Closed form of low-bias drain-induced barrier lowering

Drain-induced barrier lowering (DIBL) is the fall of the threshold voltage V_t as the drain-to-source voltage V rises. For an undoped fin with scale length λ and channel length L, the quasi-two-dimensional model gives the slope at zero drain bias as

D = −dV_t/dV at V = 0 = 1 / [4 sinh²(L/(4λ))].

The derivation has four steps: a field equation for the channel, its solution between source and drain, the height of the potential minimum, and the condition that holds this minimum fixed at threshold.

1. Premises and conventions

The device is an n-channel fin with a gate on each of its two side walls. The coordinate x runs from the source end, x = 0, to the drain end, x = L. The electrostatic potential in the fin is φ(x), and all voltages are referred to the source. An electron has potential energy −qφ, where q is the positive elementary charge, so a minimum of φ is a barrier for electrons.

The premises are these.

(a) The body is undoped, and the mobile charge up to threshold is left out. The fin therefore contains no space charge.

(b) The potential is uniform over each cross-section of the fin, which has width W, height H and permittivity ε.

(c) Each side wall couples to the gate through a capacitance C per unit area. No flux leaves through the top or the bottom of the fin, and the insulator carries no flux along x.

(d) The ends of the channel are equipotentials: φ(0) = φ_s and φ(L) = φ_s + V. The length L equals the gate length.

(e) Threshold is the gate voltage at which the lowest potential along the channel equals a fixed value φ_t, the same for every V. The difference b = φ_s − φ_t is positive, so qb is the barrier height seen from the source at threshold.

The gate enters through φ_g = V_g − V_fb, where V_g is the gate voltage and V_fb is a constant flat-band voltage. When φ = φ_g, the insulator carries no field.

2. The field equation

Apply Gauss's law to a slice of the fin between x and x + dx. The displacement along x is −εφ′, where a prime means d/dx. The net outward flux through the two cross-sections is

WH [−εφ′(x + dx) + εφ′(x)] = −εWH φ″ dx.

The outward flux through the two side walls, each of area H dx, is

2CH (φ − φ_g) dx.

By premise (a) the enclosed charge is zero, so the two contributions add to zero. Division by εWH dx gives

φ″ = (φ − φ_g)/λ², with λ² = (W/2)(ε/C).   (1)

The scale length λ shrinks when the fin is made narrower or the gate capacitance is raised.

3. The potential along the channel

Measure the potential from the gate-controlled level by setting u = φ − φ_g. Since φ_g does not depend on x, equation (1) becomes

u″ = u/λ².

Define A = φ_s − φ_g. The end conditions are then

u(0) = A and u(L) = A + V.

It helps to centre the coordinate on the middle of the gate and to name two constants:

ξ = (x − L/2)/λ, K = cosh(L/(2λ)), S = sinh(L/(2λ)).

The general solution is u = p cosh ξ + r sinh ξ. At the two ends ξ = −L/(2λ) and ξ = +L/(2λ), so the end conditions read

pK − rS = A,
pK + rS = A + V.

Half the sum and half the difference of these equations give

p = (A + V/2)/K, r = (V/2)/S.   (2)

The coefficient p carries the average of the two end values. The coefficient r carries their difference, which is the drain bias.

4. The height of the minimum

At a stationary point, du/dξ = p sinh ξ + r cosh ξ = 0, so

tanh ξ* = −r/p.

This has a solution when p > |r|. The point lies inside the channel when |r|/p < tanh(L/(2λ)) = S/K. At V = 0 with A > 0, r vanishes and the minimum sits at mid-gate. By continuity it stays inside the channel for small V.

From cosh ξ* = 1/√(1 − tanh² ξ*) it follows that cosh ξ* = p/√(p² − r²) and sinh ξ* = −r/√(p² − r²). Inserting these in u gives

u_min = (p² − r²)/√(p² − r²) = √(p² − r²).

Since u″ = u/λ² is positive there, the stationary point is a minimum. With equation (2),

u_min = √[ (A + V/2)²/K² − V²/(4S²) ].   (3)

The second term under the root is quadratic in V. It therefore does not contribute to the slope at V = 0, although the minimum itself moves towards the source in first order.

5. Holding the barrier fixed

At threshold φ_min = φ_t. Subtracting φ_g from both sides, and using φ_t = φ_s − b, turns this into

u_min = A − b.   (4)

At V = 0 equation (3) gives u_min = A/K, so equation (4) fixes the starting value

A(0) = bK/(K − 1).

This is positive because b > 0 and K > 1.

Now let V change slightly. From equation (3), the partial derivatives of u_min at V = 0 are

∂u_min/∂A = 1/K and ∂u_min/∂V = (1/2)/K.

Differentiating equation (4) along the threshold condition gives

(1/K)(dA/dV) + (1/2)/K = dA/dV.

The coefficient of dA/dV after collecting terms is 1 − 1/K. It is not zero, so the implicit function theorem guarantees a smooth threshold solution A(V) near V = 0, and

dA/dV = [(1/2)/K] / [1 − 1/K] = 1/[2(K − 1)].

The gate voltage at threshold is V_t = V_fb + φ_g = V_fb + φ_s − A. Since V_fb and φ_s are constant, −dV_t/dV = dA/dV. The identity cosh(2y) − 1 = 2 sinh² y with y = L/(4λ) gives K − 1 = 2 sinh²(L/(4λ)). Hence

D = 1/[2(K − 1)] = 1/[4 sinh²(L/(4λ))].   (5)

The barrier parameter b has cancelled. Under the stated premises, the low-bias slope depends on the ratio L/λ alone.

The fraction before simplification has a direct meaning. Because φ_min = φ_g + u_min and A = φ_s − φ_g, the response of the minimum at V = 0 is

to the drain, at fixed gate voltage: (1/2)/K;
to the gate, at fixed drain voltage: 1 − 1/K.

DIBL is the first response divided by the second. The drain raises the potential minimum, and the gate voltage must fall to bring it back. The gate acts with an efficiency below one, so the threshold shift is larger than the change of the minimum at fixed gate voltage.

6. Long gates, design and sensitivity

Write sinh y = e^y (1 − e^(−2y))/2 with y = L/(4λ). Equation (5) becomes

D = exp(−L/(2λ)) / [1 − exp(−L/(2λ))]².   (6)

As L/λ grows without bound, the denominator tends to 1, so the ratio of D to exp(−L/(2λ)) tends to 1. For every finite L/λ the denominator is below 1, so the bare exponential underestimates the slope.

The long-gate limit of equation (6) is illustrated by plotting the full slope D and the bare exponential exp(−L/(2λ)) against L/λ, the only parameter on which they depend. The two curves approach each other as L/λ grows and separate as it falls. At L/λ = 2 the full slope is 0.921, while the exponential gives only 0.368.

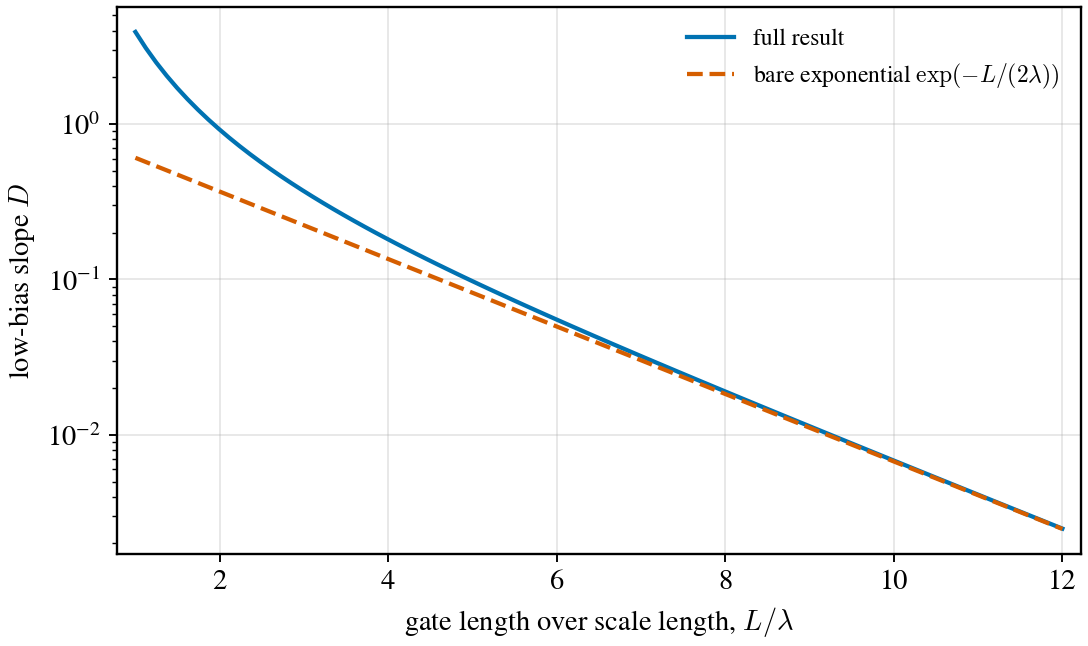

To find the scale length that meets a target slope D, solve equation (5) for λ. Since sinh(L/(4λ)) = 1/(2√D),

λ = L / [4 asinh(1/(2√D))].   (7)

For variability, take the logarithm of equation (5) and differentiate with respect to L:

d(ln D)/dL = −coth(L/(4λ))/(2λ).

Multiplication by L gives the relative sensitivity

d(ln D)/d(ln L) = −[L/(2λ)] coth(L/(4λ)).   (8)

Because D depends on L/λ alone, the relative sensitivity to λ has the same size and the opposite sign. A shorter gate and a larger scale length both raise DIBL.

7. What a finite drain bias changes

The same model can be solved at any V ≥ 0, which shows how the linear estimate DV departs from the full threshold shift.

First, the threshold solution is unique. At an interior minimum u″ ≥ 0, hence u_min ≥ 0. The value zero is excluded, because u = 0 and u′ = 0 at one point would make u zero everywhere; then A = 0, while equation (4) would require A = b > 0. Thus A > b. About the minimum at x*, the solution is u = (A − b) cosh((x − x*)/λ). Applying it at both ends and adding the two distances gives

acosh[A/(A − b)] + acosh[(A + V)/(A − b)] = L/λ.   (9)

As A rises from b to infinity, both arguments fall continuously from infinity to 1. The left side therefore falls from infinity to 0 and takes the value L/λ once.

To find this A explicitly, square equation (4), insert equation (3), multiply by K² and use K² − S² = 1:

S²A² − (2bK² + V)A + b²K² + V²/(4S²) = 0.

The discriminant is

(2bK² + V)² − 4S²b²K² − V² = 4bK²(b + V).

The root with the positive sign is

A(V) = [bK² + V/2 + K√(b(b + V))]/S².   (10)

It exceeds b, because K² > S². Its minimum also lies inside the channel: with equation (2), the condition |r|/p < S/K reduces to V < 2S²A, and equation (10) gives 2S²A = 2bK² + V + 2√(b(b + V)) K > V. This root therefore satisfies all the conditions and is the unique threshold solution.

Subtracting A(0) = bK(K + 1)/S², which is the same as bK/(K − 1), gives the full threshold reduction

V_t(0) − V_t(V) = V/(2S²) + (K/S²)[√(b(b + V)) − b].   (11)

The derivative of equation (11) at V = 0 is (1 + K)/(2S²). Since S² = (K − 1)(K + 1), this equals 1/[2(K − 1)], in agreement with equation (5).

The square root in equation (11) is concave in V. The slope therefore falls as V rises, and for V > 0 the linear estimate DV is larger than the full shift. Unlike the low-bias slope, the finite shift depends on b.

8. Numerical illustration: a germanium fin

Take a germanium fin at 300 K with gate length L = 20 nm and scale length λ = 4 nm. The ratio is L/λ = 5. Equation (5) gives

D = 0.0974, or 97.4 mV of threshold reduction per volt of drain bias.

The bare exponential exp(−L/(2λ)) would give 82.1 mV/V. The denominator in equation (6) accounts for the difference.

The two responses behind this slope are (1/2)/K = 0.0815 for the drain and 1 − 1/K = 0.837 for the gate. Their ratio is the D just found.

For a drain bias of 50 mV, the linear estimate of the threshold reduction is DV = 4.87 mV. With an assumed threshold barrier b = 300 mV, equation (11) gives 4.71 mV. The linear estimate is the larger of the two, as the concavity argument requires.

The scale length can be translated into a gate requirement. Assume a fin width W = 6 nm and give the fin the bulk static dielectric constant of germanium, 16.2 (compiled value, Ioffe Institute). Equation (1) then requires a capacitance on each side wall of

C = εW/(2λ²) = 2.69 μF/cm².

Suppose the design target is 50 mV/V at the same gate length. Equation (7) gives a scale length of 3.24 nm. At unchanged fin width and permittivity, C varies as 1/λ², so the side-wall capacitance must be multiplied by 1.53.

Finally, equation (8) gives a relative sensitivity of magnitude 2.95 for the original fin. To first order, a gate that is one percent shorter raises D by 2.95 percent.

The low-bias result for this model fin is D = 97.4 mV/V.